\section*{The cost and its premises}

\textbf{Student.} A remote plasma source for chamber cleaning has to break up $\mathrm{CF_4}$. If I replace part of the feed by argon, the argon metastables break some molecules too. That is a second channel on top of the first. Why should it not make each dissociation cheaper?

\textbf{Lecturer.} Because the electrons pay for the second channel as well. Take a uniform, steady discharge with neutral density $N$. The feed has density $n_m=xN$ and ground-state argon has density $n_A=(1-x)N$, so $x=1$ is pure feed and dilution means $0<x<1$. The electrons have density $n_e$ and a Maxwellian distribution whose temperature $T_e$ we hold fixed as $x$ changes. We treat fragments and metastables as trace species that do not count in $N$ and exchange no energy with the electrons. Fragments do not recombine into feed.

\textbf{Student.} And what do you count as payment?

\textbf{Lecturer.} The energy that electrons lose in collisions with feed and argon, which in this model is the whole absorbed power. If channel $j$ of gas $g$ has rate coefficient $k_{gj}$ and mean energy loss $E_{gj}$, the energy loss coefficient of that gas is
\begin{equation}
L_g=\sum_j k_{gj}E_{gj},\qquad g=m,\,A .
\label{eq:L}
\end{equation}
The sum covers elastic collisions, excitation, dissociation and ionization, and we take every $E_{gj}\ge 0$. Let $k_m$ be the rate coefficient for dissociation of the feed by electron impact and $k_A$ that for making argon metastables. Let $q$ be the fraction of those metastables that go on to dissociate a feed molecule. We take $L_m$, $L_A$, $k_m$ and $k_A$ positive, and $0<q\le 1$. The four coefficients are averages over the same Maxwellian at every composition, so they do not depend on $x$.

The cost $\varepsilon$ is the energy spent per feed molecule dissociated, with each molecule counted once, however many fluorine atoms it releases. Define
\begin{equation}
\varepsilon_m=\frac{L_m}{k_m},\qquad \varepsilon_A=\frac{L_A}{qk_A}.
\label{eq:ends}
\end{equation}
I claim that dilution lowers the cost if and only if $\varepsilon_A<\varepsilon_m$, and that the cost of the mixture lies between these two values.

\section*{First route: balances of particles and power}

\textbf{Student.} Then start with $q$, because so far it is just a name.

\textbf{Lecturer.} Let the metastables have density $n_*$. The feed quenches them with rate coefficient $k_Q$, and a fraction $\eta$ of these quenching collisions dissociates the molecule. All other metastable losses together have frequency $\nu$. In the steady state production equals loss:
\begin{equation}
n_en_Ak_A=(k_Qn_m+\nu)\,n_* .
\label{eq:meta}
\end{equation}
Metastables dissociate feed at the rate $\eta k_Qn_mn_*$ per unit volume. Eliminating $n_*$ turns this into $q\,n_en_Ak_A$, with
\begin{equation}
q=\frac{\eta k_Qn_m}{k_Qn_m+\nu}.
\label{eq:q}
\end{equation}
For $\nu=0$ this is the constant $\eta$. Adding direct electron impact gives the total dissociation rate per unit volume,
\begin{equation}
G=n_eND,\qquad D=xk_m+(1-x)qk_A ,
\label{eq:G}
\end{equation}
while the power per unit volume is
\begin{equation}
P=n_eN\,[\,xL_m+(1-x)L_A\,].
\label{eq:P}
\end{equation}

\textbf{Student.} You have left out the energy that a metastable hands to the molecule.

\textbf{Lecturer.} An electron supplied that energy when it made the metastable, so it is already a term of $L_A$. Adding it again would count it twice. The same term charges us for the metastables that dissociate nothing, which is why $q$ appears in $G$ and is absent from $P$. Now divide:
\begin{equation}
\varepsilon=\frac{P}{G}=\frac{xL_m+(1-x)L_A}{xk_m+(1-x)qk_A}.
\label{eq:cost}
\end{equation}

\textbf{Student.} Suppose the argon mixture sustains more electrons at the same power. Does that not help?

\textbf{Lecturer.} Both $P$ and $G$ are proportional to $n_e$, so at given $q$ it cancels, and any such change is already contained in \eqref{eq:cost}. At $x=1$ we get $\varepsilon=\varepsilon_m$, which identifies $\varepsilon_m$ as the cost in pure feed. For the mixture, let $w=xk_m/D$ be the share of dissociations made by direct impact, so that $0<w<1$. Substituting $L_m=k_m\varepsilon_m$ and $L_A=qk_A\varepsilon_A$ in \eqref{eq:cost} gives
\begin{equation}
\varepsilon=w\,\varepsilon_m+(1-w)\,\varepsilon_A .
\label{eq:mean}
\end{equation}
A mean with positive weights lies between its two entries. Moreover $\varepsilon-\varepsilon_m=(1-w)(\varepsilon_A-\varepsilon_m)$, and therefore
\begin{equation}
\varepsilon<\varepsilon_m
\iff \frac{L_A}{qk_A}<\frac{L_m}{k_m}
\iff q>q_c\equiv\frac{L_Ak_m}{L_mk_A}.
\label{eq:crit}
\end{equation}

\textbf{Student.} Could a little argon help even though a lot of it hurts?

\textbf{Lecturer.} Not at constant $q$. In the derivative of \eqref{eq:cost} the terms of the numerator that contain $x$ cancel, leaving
\begin{equation}
\frac{d\varepsilon}{dx}=\frac{L_mqk_A-L_Ak_m}{D^2}
=\frac{qk_Ak_m}{D^2}\,(\varepsilon_m-\varepsilon_A).
\label{eq:slope}
\end{equation}
The sign is the same at every composition. As argon is added, the cost moves monotonically from $\varepsilon_m$ toward $\varepsilon_A$, and if the two are equal it stays put.

\section*{Second route: a ledger of single collisions}

\textbf{Student.} That was a quotient of two bulk rates. Can you reach the criterion without those balances?

\textbf{Lecturer.} Yes, by probability. List all collisions of electrons with feed and argon in the order in which they happen. Give collision $i$ two entries: the energy $e_i$ that the electron loses, and a mark $d_i$. The mark is $1$ if the collision dissociates a molecule directly or makes a metastable that later does so. Otherwise it is $0$. Assume that the pairs $(e_i,d_i)$ are independent draws from one distribution, with a finite mean of $|e_i|$.

Let $K_g=\sum_j k_{gj}$ be the total collision rate coefficient of gas $g$, taken finite, and put $K=xK_m+(1-x)K_A$. A collision is with feed with probability $xK_m/K$, and then its mean loss is $L_m/K_m$ and its chance of a mark is $k_m/K_m$. It is with argon with probability $(1-x)K_A/K$, and then its mean loss is $L_A/K_A$ and its chance of a mark is $qk_A/K_A$. Here $q$ is the probability that a given metastable dissociates a molecule. Call the overall chance of a mark $s$; it is positive.

Cut the list after each mark. Each piece, which I call a round, contains one dissociation. If the first round has $M$ collisions, its energy is $W=e_1+\dots+e_M$. The rounds are independent and identically distributed, so by the law of large numbers the energy per dissociation over many rounds tends to the expectation $\langle W\rangle$.

\textbf{Student.} But the number of terms in $W$ is itself random. How do you average that?

\textbf{Lecturer.} Choose any price $\lambda$ and refund it for each mark, so that collision $i$ leaves the net charge $b_i=e_i-\lambda d_i$. A round holds one mark, so its net charges add up to $W-\lambda$. Let $I_i$ be $1$ if the round reaches collision $i$, and $0$ otherwise. Then
\begin{equation}
W-\lambda=\sum_{i=1}^{\infty} I_i\,b_i .
\label{eq:ledger}
\end{equation}

\textbf{Student.} I object to factorizing that average. The last collision of a round is special, and a collision with a large energy loss may be more likely to carry a mark.

\textbf{Lecturer.} We need no independence between $e_i$ and $d_i$. The round reaches collision $i$ when the preceding $i-1$ collisions carry no mark. Thus $I_i$ is fixed by earlier draws and is independent of $b_i$, and $\langle I_i\rangle=(1-s)^{i-1}$. The series converges absolutely in the mean, so we may average term by term:
\begin{equation}
\langle W\rangle-\lambda=\langle b\rangle\sum_{i=1}^{\infty}(1-s)^{i-1}=\frac{\langle b\rangle}{s}.
\label{eq:wald}
\end{equation}
Averaging $b$ over the two kinds of collision partner gives $\langle b\rangle=B/K$, where
\begin{equation}
B(x,\lambda)=x\,(L_m-\lambda k_m)+(1-x)\,(L_A-\lambda qk_A).
\label{eq:B}
\end{equation}
Hence the mean cost exceeds the price when $B$ is positive and falls short of it when $B$ is negative.

Now choose the price $\lambda=\varepsilon_m$. The feed collisions break even, so in pure feed $\langle W\rangle=\varepsilon_m$, and in the mixture argon decides the sign:
\begin{equation}
\langle W\rangle-\varepsilon_m=\frac{(1-x)\,qk_A}{Ks}\,(\varepsilon_A-\varepsilon_m).
\label{eq:priceM}
\end{equation}
The prefactor is positive, so dilution lowers the cost if and only if $\varepsilon_A<\varepsilon_m$. Next choose $\lambda=\varepsilon_A$, at which the argon collisions break even:
\begin{equation}
\langle W\rangle-\varepsilon_A=\frac{x\,k_m}{Ks}\,(\varepsilon_m-\varepsilon_A).
\label{eq:priceA}
\end{equation}
The two differences have opposite signs or both vanish, which puts $\langle W\rangle$ between $\varepsilon_m$ and $\varepsilon_A$.

\textbf{Student.} That compares one mixture with pure feed. Does the ledger also rank two mixtures?

\textbf{Lecturer.} At constant $q$ it does. Set $\lambda$ equal to the cost of the first mixture, so that $B=0$ there. If $\varepsilon_A<\lambda<\varepsilon_m$, the first bracket in \eqref{eq:B} is positive and the second is negative. Lowering $x$ then makes $B$ negative, so the more dilute mixture costs less than $\lambda$. If $\varepsilon_m<\lambda<\varepsilon_A$, all these signs reverse. Finally, solving $B=0$ for $\lambda$ returns the quotient \eqref{eq:cost}, although we used it nowhere in this argument.

\section*{What each route assumes}

\textbf{Student.} If both routes end at the same quotient, how do their assumptions differ?

\textbf{Lecturer.} The first assumes that mean rates are products of uniform densities and rate coefficients, and that the metastable density is steady. It says nothing about correlations between successive collisions. Its kinetic scheme \eqref{eq:meta} supplies a formula for $q$.

The second assumes a fixed distribution for each collision, independence between collisions, and finite values of the total collision rate and the mean energy exchanged. It uses neither a metastable density nor a lifetime, because a delayed dissociation is credited to the collision that made the metastable. It has to be given $q$ as a probability. In return it yields the distribution of the round length: $M$ has probability $s(1-s)^{M-1}$ and mean $1/s$.

Both assume that the collisional loss is the whole cost, that no feed is re-formed, and that $L_m$, $L_A$, $k_m$ and $k_A$ are the same at all compositions compared. Their agreement checks the reasoning from these shared premises.

\textbf{Student.} Where did the fixed electron temperature enter?

\textbf{Lecturer.} In identifying the $\varepsilon_m$ inside the mixture with the cost of the pure discharge. If the pure discharge has temperature $T_e$ and the mixture has $T_e'$, then \eqref{eq:mean}, with $w$ taken in the mixture, gives
\begin{equation}
\varepsilon(T_e')-\varepsilon_m(T_e)
=(1-w)\,[\varepsilon_A(T_e')-\varepsilon_m(T_e')]
+[\varepsilon_m(T_e')-\varepsilon_m(T_e)].
\label{eq:shift}
\end{equation}
Holding the temperature fixed removes the last bracket.

\textbf{Student.} And constant $q$?

\textbf{Lecturer.} Both routes used it to rank different mixtures. The criterion and the two bounds were proved at a single composition, so they also hold for a varying $q$, provided $\varepsilon_A$ is evaluated with the $q$ of that mixture. Constant $q$ makes the bounds the same for all mixtures and the change between them monotonic.

\section*{A model of $\mathrm{CF_4}$ in argon}

\textbf{Student.} Show me what happens when the metastables are inefficient.

\textbf{Lecturer.} Give each gas two channels, a useful one and one that lumps together all its other collisions. All entries in this table are assumed parameters at one fixed $T_e$, so the results belong to the model and are not data for $\mathrm{CF_4}$ or argon.

\begin{center}
\begin{tabular}{lcc}
Channel & Rate coefficient ($\mathrm{cm^3/s}$) & Mean loss (eV)\\
\hline
Feed, dissociation & $2 \times 10^{-10}$ & $10$\\
Feed, all others & $5 \times 10^{-8}$ & $0.2$\\
Argon, metastable production & $3 \times 10^{-10}$ & $12$\\
Argon, all others & $4 \times 10^{-8}$ & $0.1$
\end{tabular}
\end{center}

Equation \eqref{eq:L} gives $L_m=1.2 \times 10^{-8}\ \mathrm{eV\,cm^3/s}$ and $L_A=7.6 \times 10^{-9}\ \mathrm{eV\,cm^3/s}$. A dissociation in pure feed costs $\varepsilon_m=60$ eV, and a metastable costs $L_A/k_A=25.3$ eV.

\textbf{Student.} So the metastable is the cheaper product, and argon wins.

\textbf{Lecturer.} It takes $1/q$ metastables on average to obtain one dissociation, and the threshold is $q_c=0.422$. For inefficient transfer assume a constant $q=0.1$. Then $\varepsilon_A=253$ eV, and every dilution raises the cost. For comparison, an assumed $q=0.8$ gives $\varepsilon_A=31.7$ eV, and every dilution lowers it. Equation \eqref{eq:cost} gives these costs:

\begin{center}
\begin{tabular}{ccc}
Feed fraction $x$ & $\varepsilon$ (eV), $q=0.1$ & $\varepsilon$ (eV), $q=0.8$\\
\hline
$1$ & $60$ & $60$\\
$0.5$ & $85.2$ & $44.5$\\
$0.2$ & $132$ & $36.6$\\
$0.1$ & $171$ & $34.1$
\end{tabular}
\end{center}

In the ledger, the inefficient case at $x=0.1$ has on average $879$ collisions per round and a mean loss of $0.195$ eV per collision. By \eqref{eq:wald} with $\lambda=0$, their product is the cost, $171$ eV.

\textbf{Student.} But in that mixture the metastables make $57$\% of all dissociations. How can the dominant channel be harmful?

\textbf{Lecturer.} Argon also takes $85$\% of the power. By \eqref{eq:G} and \eqref{eq:P}, its share of the power is $(1-w)\varepsilon_A/\varepsilon$, while its share of the dissociations is $1-w$. Since $\varepsilon$ lies between the two bounds, argon lowers the cost if and only if its share of the dissociations exceeds its share of the power.

\textbf{Student.} Suppose I find that each feed molecule is broken up sooner after dilution. Would that not prove a saving?

\textbf{Lecturer.} No. The dissociation frequency per feed molecule is $G/n_m=P/(xN\varepsilon)$. At fixed $P$ and $N$, dilution multiplies it by $\varepsilon_m/(x\varepsilon)$, which is $3.51$ in this mixture. The total rate $G$ is multiplied by $\varepsilon_m/\varepsilon=0.351$. Each molecule is broken up sooner because fewer molecules share the power, while the same energy buys fewer dissociations.

\textbf{Student.} What if argon wasted nothing on its other channels?

\textbf{Lecturer.} Let $E_*$ be the mean loss in making a metastable. Equation \eqref{eq:L} gives $L_A\ge k_AE_*$, and hence
\begin{equation}
q_c\ge\frac{E_*}{\varepsilon_m}.
\label{eq:floor}
\end{equation}
In the model this floor is $0.20$. Our $q=0.1$ lies below it, so removing all the other argon losses would still leave dilution unfavourable.

\textbf{Student.} One objection remains. As the feed runs out, a metastable has nothing to dissociate, so $q$ cannot stay constant.

\textbf{Lecturer.} For $\nu>0$ that follows from \eqref{eq:q}. Hold $\eta$, $k_Q$, $\nu$ and $N$ fixed and define $x_0=\nu/(k_QN)$. Then $q=\eta x/(x+x_0)$, and the criterion \eqref{eq:crit} becomes
\begin{equation}
(\eta-q_c)\,x>q_c\,x_0 .
\label{eq:window}
\end{equation}
If $\eta>q_c$, dilution saves energy for $x_c<x<1$, where $x_c=q_cx_0/(\eta-q_c)$, provided $x_c<1$. The cost equals $\varepsilon_m$ at both ends of that interval, so it has a minimum inside. As $x\to0$ it diverges, because \eqref{eq:cost} gives $x\varepsilon\to L_A/(k_m+\eta k_A/x_0)$. With assumed values $\eta=0.8$ and $x_0=0.02$, the model has $x_c=0.0224$, and numerical minimization gives a lowest cost of $39.3$ eV at $x=0.16$.

If instead $\eta\le q_c$, no positive $x$ satisfies \eqref{eq:window}. For a feed whose quenching collisions dissociate that rarely, the competing losses push $q$ still further below the threshold, and at fixed $T_e$ pure feed has the lowest cost per dissociation.

Compare constant $q$ with a $q$ that falls as the feed runs out: the figure shows the cost \eqref{eq:cost} against $x$ at fixed $T_e$ for $q=0.1$, for $q=0.8$, and for $q=\eta x/(x+x_0)$ with $\eta=0.8$ and $x_0=0.02$. At constant $q$, dilution moves the cost monotonically away from $\varepsilon_m=60$ eV, upward for the inefficient transfer and downward for the efficient one. With varying $q$ the cost at first follows the efficient curve, then passes through its minimum at $x=0.16$ and exceeds that of pure feed below $x_c=0.0224$.

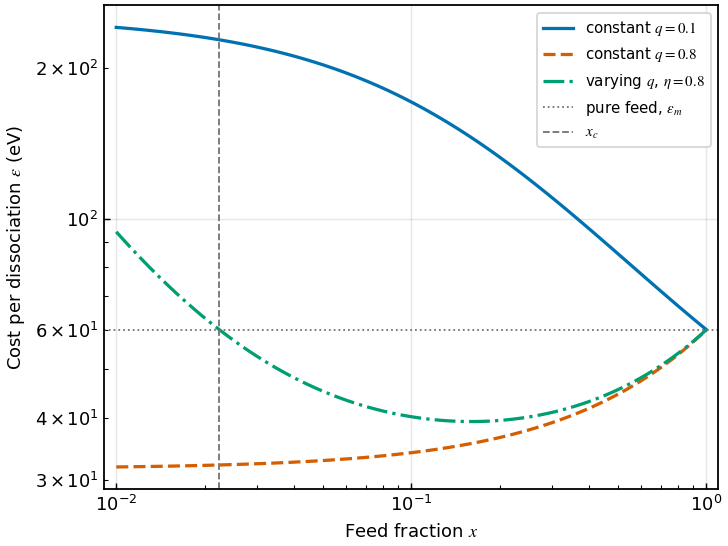

